\section*{Euler relation for two-dimensional ring networks}

\subsection*{Statement}

A monolayer of amorphous carbon is represented by a connected network drawn on a surface without crossings. Its vertices are the atoms and its edges are the nearest-neighbour links. Each link counts once, whatever its bond order. A ring is a face of the drawing, that is, a region that no link crosses. The following symbols are used.
\begin{itemize}
\item $V$, $E$ and $F$ are the numbers of atoms, links and rings.
\item $V_z$ is the number of atoms with $z$ links, with $z\ge 2$.
\item $F_n$ is the number of rings with $n$ sides, with $n\ge 3$. A link that borders the same ring on both sides counts as two sides of it.
\item $\langle z\rangle=\sum_z zV_z/V$ is the mean over atoms, and $\langle n\rangle=\sum_n nF_n/F$ is the mean over rings.
\item $\chi$ is the Euler characteristic of the surface: $2$ for a sphere, $0$ for a torus, and $2(1-g)$ for a closed orientable surface with $g$ handles.
\end{itemize}

\textbf{Closed surface.} Let the surface be closed and orientable, and let every ring be a topological disc. Then
\begin{equation}
\frac{1}{\langle z\rangle}+\frac{1}{\langle n\rangle}=\frac12+\frac{\chi}{2E},
\label{eq:mean}
\end{equation}
\begin{equation}
\sum_n(6-n)F_n=6\chi+2\sum_z(z-3)V_z .
\label{eq:charge}
\end{equation}
If every atom has three links, the last sum vanishes and
\begin{equation}
\sum_n(6-n)F_n=6\chi,\qquad \langle n\rangle=6-\frac{6\chi}{F}.
\label{eq:three}
\end{equation}

\textbf{Periodic network.} Joining opposite edges of the repeating cell gives a torus, so $\chi=0$ and
\begin{equation}
\frac{1}{\langle z\rangle}+\frac{1}{\langle n\rangle}=\frac12,\qquad
\langle n\rangle=\frac{2\langle z\rangle}{\langle z\rangle-2}
\label{eq:periodic}
\end{equation}
for a cell of any size. A periodic network with three links at every atom has $\langle n\rangle=6$.

$\langle z\rangle$, the mean number of links per atom, is varied in the plot of the mean ring size $\langle n\rangle$ for periodic networks, with $\chi=0$ held fixed. The mean ring size falls as links are added, steeply at small $\langle z\rangle$ and more gently at large $\langle z\rangle$. The marked lines cross on the curve at three links per atom and a mean ring size of six.

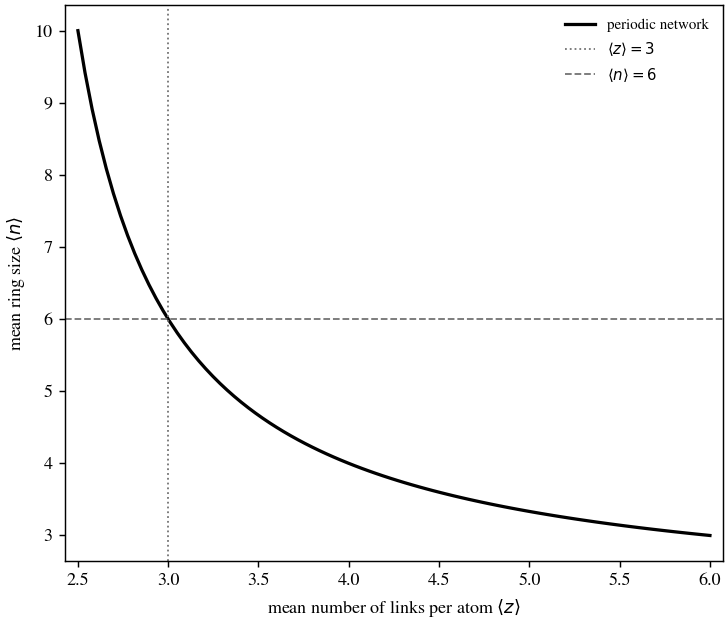

\textbf{Planar patch.} Let a finite patch lie in the plane, with at most one link between any two atoms. Let each ring be bounded by a simple cycle, and let the rim of the patch be a simple cycle of $B$ links. The region outside the rim is not counted in $F$. Then
\begin{equation}
\frac{1}{\langle z\rangle}+\frac{1}{\langle n\rangle}\left(1-\frac{B}{2E}\right)=\frac12+\frac{1}{2E}.
\label{eq:patch}
\end{equation}
For a sequence of patches with $E\to\infty$ and $B/E\to0$, the sum $1/\langle z\rangle+1/\langle n\rangle$ tends to $1/2$, because $\langle n\rangle\ge3$ keeps the rim term at or below $B/(6E)$. Suppose that every interior atom has three links and every rim atom has two or three. The number of atoms with two links is then at most $B$, so
\begin{equation}
0\le 3-\langle z\rangle\le\frac{B}{V}=\langle z\rangle\frac{B}{2E}\le\frac{3B}{2E}.
\end{equation}
Hence $\langle z\rangle\to3$ and $\langle n\rangle\to6$.

\subsection*{Use for a model carbon film}

Consider a monolayer amorphous carbon film that caps a metal line. It is modelled as a periodic network in which every atom has three links within the film and the rings have five to eight sides. With $p_n=F_n/F$, equation \eqref{eq:three} and normalisation give
\begin{equation}
p_5=p_7+2p_8,\qquad p_6=1-2p_7-3p_8 .
\label{eq:fractions}
\end{equation}
Two of the four fractions therefore fix the other two. For the assumed values $p_7=0.20$ and $p_8=0.03$, the model has $p_5=0.26$ and $p_6=0.51$.

On a torus $V-E+F=0$ and $E=\langle z\rangle V/2$, so $F/V=\langle z\rangle/2-1$. This ratio is $1/2$ for three links per atom. A cell with assumed sides of 10 nm and 5 nm and an assumed areal density of 36 atoms per nm$^2$ then contains 900 rings, of which 207 have seven or eight sides.

Missing links shift the balance. If a fraction $f_2$ of the atoms has two links and the rest have three, then $\langle z\rangle=3-f_2$. For an assumed $f_2=0.02$, equation \eqref{eq:periodic} gives $\langle n\rangle=6.08$, which is larger than six.

A hexagonal honeycomb flake shows the effect of a rim. Let it consist of a central hexagon surrounded by $k-1$ complete layers of hexagons. Its atoms lie on $k$ concentric cycles. Cycle $j$ has $12j-6$ atoms and equally many links, and $6j$ further links join it to cycle $j+1$. Summation gives
\begin{equation}
V=6k^2,\quad E=9k^2-3k,\quad F=3k^2-3k+1,\quad B=12k-6,
\end{equation}
which satisfies \eqref{eq:patch}. With $\langle n\rangle=6$,
\begin{equation}
\frac{1}{\langle z\rangle}+\frac{1}{\langle n\rangle}=\frac12+\frac{1}{9k-3}.
\end{equation}
For an assumed $k=8$ the excess over $1/2$ is $0.0145$, and it tends to zero as $k$ grows.

\subsection*{First derivation: counting links}

\textbf{Closed surface.} Each link has two ends, and an atom with $z$ links holds $z$ of these ends. Each link also has two sides, and a ring of size $n$ holds $n$ of these sides. Therefore
\begin{equation}
\sum_z zV_z=2E,\qquad \sum_n nF_n=2E,
\label{eq:double}
\end{equation}
or
\begin{equation}
V=\frac{2E}{\langle z\rangle},\qquad F=\frac{2E}{\langle n\rangle}.
\label{eq:VF}
\end{equation}
The Euler--Poincar\'e theorem holds for a connected network on a closed surface whose faces are all discs. It states that
\begin{equation}
V-E+F=\chi .
\label{eq:euler}
\end{equation}
Inserting \eqref{eq:VF} and dividing by $2E$ gives \eqref{eq:mean}.

For the ring sum, \eqref{eq:double} gives $\sum_n(6-n)F_n=6\sum_n F_n-2E$. Equation \eqref{eq:euler} supplies $\sum_n F_n=\chi-\sum_z V_z+E$, so
\begin{equation}
\sum_n(6-n)F_n=6\chi+4E-6\sum_z V_z .
\end{equation}
Since $4E=2\sum_z zV_z$, this is \eqref{eq:charge}.

\textbf{Planar patch.} Place the patch on a sphere. The region outside the rim becomes one additional disc, so the theorem reads $V-E+(F+1)=2$, or
\begin{equation}
V-E+F=1 .
\label{eq:disc}
\end{equation}
The outer region takes one side of each of the $B$ rim links. The counted rings hold the other sides:
\begin{equation}
\langle n\rangle F=2E-B .
\end{equation}
With $V=2E/\langle z\rangle$, division of \eqref{eq:disc} by $2E$ gives \eqref{eq:patch}.

\subsection*{Second derivation: adding angles}

\textbf{Corners.} A corner is the wedge of a ring between two successive links at an atom. On a closed surface an atom with $z$ links is surrounded by $z$ corners, and a ring of size $n$ has $n$ corners. Their total number $C$ is
\begin{equation}
C=\langle z\rangle V=\langle n\rangle F .
\label{eq:corners}
\end{equation}

\textbf{Auxiliary geometry.} Fill each ring of size $n$ with a flat regular polygon of unit side and join the polygons along their common links. Each interior angle is $\pi(1-2/n)$. The resulting surface is flat except at the atoms. If $\theta_v$ is the total angle around atom $v$, then
\begin{equation}
\sum_v\theta_v=\sum_n F_n\,n\pi\left(1-\frac2n\right)=\pi C-2\pi F.
\label{eq:angles}
\end{equation}

\textbf{Curvature at an atom.} Replace a small disc around each atom by a smooth, rotationally symmetric cap with the line element
\begin{equation}
ds^2=dr^2+\ell(r)^2\,d\varphi^2,\qquad 0\le\varphi<2\pi .
\end{equation}
Smoothness at the centre requires $\ell'(0)=1$. At the edge $r=R$ the cap joins a cone of total angle $\theta_v$, where $\ell'(R)=\theta_v/(2\pi)$. Let $\ell'$ pass smoothly and monotonically between these two positive values. Then $\ell>0$ for $r>0$, and the cap can be inserted where the circumference of the cone equals $2\pi\ell(R)$. The Gaussian curvature is $K=-\ell''/\ell$ and the area element is $dA=\ell\,dr\,d\varphi$, so
\begin{equation}
\int_{\rm cap}K\,dA=-2\pi\int_0^R\ell''\,dr=2\pi-\theta_v .
\label{eq:cap}
\end{equation}

\textbf{Sum over the surface.} The Gauss--Bonnet theorem for a smooth closed surface states that $\int K\,dA=2\pi\chi$. The regions outside the caps are flat. Equations \eqref{eq:angles} and \eqref{eq:cap} therefore give
\begin{equation}
2\pi V-\pi C+2\pi F=2\pi\chi,
\end{equation}
or
\begin{equation}
V-\frac{C}{2}+F=\chi .
\label{eq:gb}
\end{equation}
Dividing by $C$ and using \eqref{eq:corners} yields
\begin{equation}
\frac1{\langle z\rangle}+\frac1{\langle n\rangle}=\frac12+\frac{\chi}{C}.
\end{equation}
An atom has as many corners as link ends, so $C=2E$, and this is \eqref{eq:mean}. Six times \eqref{eq:gb} rearranges to
\begin{equation}
6\sum_n F_n-C=6\chi+2\left(C-3\sum_z V_z\right).
\end{equation}
The left side is $\sum_n(6-n)F_n$ and the right side is $6\chi+2\sum_z(z-3)V_z$, which proves \eqref{eq:charge}.

As an instance, let every atom of a spherical cage join one pentagon and two hexagons. Then $2\pi-\theta_v=\pi/15$. The total curvature $4\pi$ requires 60 atoms, and counting corners gives 12 pentagons and 20 hexagons. The ring sum is $12=6\chi$.

\textbf{Planar patch.} By F\'ary's theorem, a finite planar network with at most one link between two atoms can be drawn with straight links and the same rings. Each ring is then a simple polygon with angle sum $(n-2)\pi$. The angles around each of the $V-B$ interior atoms add to $2\pi$. Those at the $B$ rim atoms add to the angle sum $(B-2)\pi$ of the rim polygon. Hence
\begin{equation}
\sum_n(n-2)F_n=2(V-B)+(B-2).
\label{eq:flat}
\end{equation}
A rim atom has one corner fewer inside the patch than it has links. With $S=\langle z\rangle V$, this means $\sum_n nF_n=S-B$. Equation \eqref{eq:flat} becomes
\begin{equation}
V-\frac{S}{2}+F=1 .
\end{equation}
Division by $S$, with $F=(S-B)/\langle n\rangle$ and $S=2E$, gives \eqref{eq:patch}.

\subsection*{What each route assumes}

\textbf{Both routes} assume a connected network without crossings, rings that are discs, and the counting conventions stated above. The limit for large patches also assumes $B/E\to0$. A mean ring size of six further requires $\langle z\rangle=3$ in a periodic network or $\langle z\rangle\to3$ in the limit of large patches.

\textbf{The first route} assumes the Euler--Poincar\'e theorem. It uses incidences between atoms, links and rings, and no length, angle or curvature enters.

\textbf{The second route} does not assume the Euler--Poincar\'e theorem. For closed surfaces it assumes the Gauss--Bonnet theorem and a geometry built from regular polygons. For patches it assumes the angle sum of a simple polygon and F\'ary's theorem. The polygons and the straight-link drawing are auxiliary constructions, so the result places no condition on the bond lengths, bond angles or puckering of the carbon layer.